Appendix: Phonons of the inverse-square (Calogero–Sutherland) lattice

Problem

Identical atoms of mass M form an infinite chain with fixed mean spacing a. They move classically along the chain, and each pair at distance r has energy V(r) = g/r², counted once. The model parameters are assumed: g = 0.1 eV nm², a = 0.5 nm, M = 30 amu. In the harmonic approximation, find

(a) the dispersion ω(k) for |k| ≤ π/a;
(b) the sound speed c and the zone-boundary frequency;
(c) ω and the group velocity at k = π/(2a);
(d) the percentage by which the couplings beyond nearest neighbours raise c and the zone-boundary frequency.

Solution

(a) In the uniform chain the forces from the neighbours at +pa and −pa cancel, so it is in equilibrium. The force constant of the pth neighbour is

κ_p = V″(pa) = 6g/(pa)⁴ = κ/p⁴, with κ = 6g/a⁴.

The displacements u_n obey

M ü_n = Σ_{p≥1} κ_p [(u_{n+p} − u_n) + (u_{n−p} − u_n)].

Inserting u_n ∝ exp[i(kna − ωt)] and writing θ = |k|a gives

Mω² = 2κ Σ_{p≥1} (1 − cos pθ)/p⁴ = 2κ[ζ(4) − Re Li₄(exp(iθ))],

where Li_s(z) = Σ_{p≥1} z^p/p^s and ζ(s) = Li_s(1).

To sum the series, let S(θ) = Σ_{p≥1} (1 − cos pθ)/p⁴. Two termwise differentiations, allowed because Σ 1/p² converges, give S″ = Σ cos(pθ)/p². On 0 ≤ θ ≤ 2π this is the Fourier series of a parabola:

S″(θ) = π²/6 − πθ/2 + θ²/4.

The parabola has zero mean, cosine coefficients 1/p² and, by its symmetry about θ = π, no sine terms. Integrating twice with S(0) = S′(0) = 0,

S(θ) = π²θ²/12 − πθ³/12 + θ⁴/48 = θ²(2π − θ)²/48.

Since Mω² = 2κS, the root is

ω = √(κ/(24M)) θ(2π − θ) = ½ √(g/M) |k| (2π/a − |k|).

(b) The data give

κ = 6g/a⁴ = 9.60 eV/nm² = 1.54 N/m,
√(κ/M) = 5.56 rad/ps.

As k → 0, ω → c|k| with

c = (π/√6) a√(κ/M) = 3560 m/s.

At θ = π,

ω_max = (π²/√24) √(κ/M) = 11.2 rad/ps,

or ω_max/(2π) = 1.78 THz.

(c) For k > 0, differentiating ω gives the group velocity

v = dω/dk = c(1 − ka/π),

which falls linearly to zero at the zone boundary. At ka = π/2,

ω = (3/4) ω_max = 8.40 rad/ps,
v = c/2 = 1780 m/s.

(d) Keeping the p = 1 term alone gives Mω² = 2κ(1 − cos θ), hence a sound speed a√(κ/M) and a zone-boundary frequency 2√(κ/M). The full results are larger by the factors

sound speed: π/√6 = 1.283, a rise of 28.3 %;
zone boundary: π²/(4√6) = 1.007, a rise of 0.73 %.

The difference follows from the weights in the sum. For small θ, 1 − cos pθ ≈ p²θ²/2, so the pth neighbour contributes to c² in proportion to p²/p⁴ = 1/p². At θ = π, even neighbours move in phase and contribute nothing, while odd ones contribute to ω² in proportion to 1/p⁴.

The plot below compares the full dispersion with that of the p = 1 term alone, for k ≥ 0 and the same g = 0.1 eV nm², a = 0.5 nm and M = 30 amu. The full curve rises more steeply from k = 0, but the two nearly meet at the zone boundary.

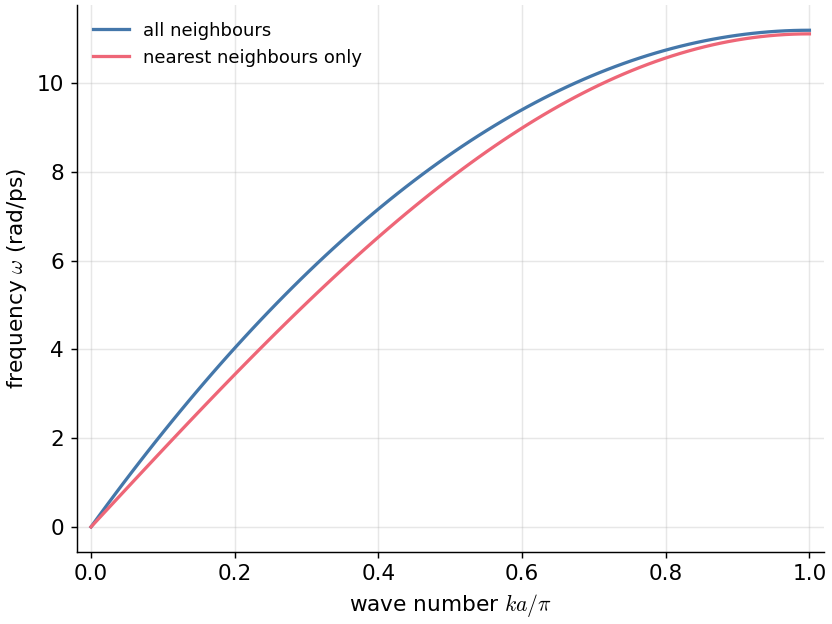

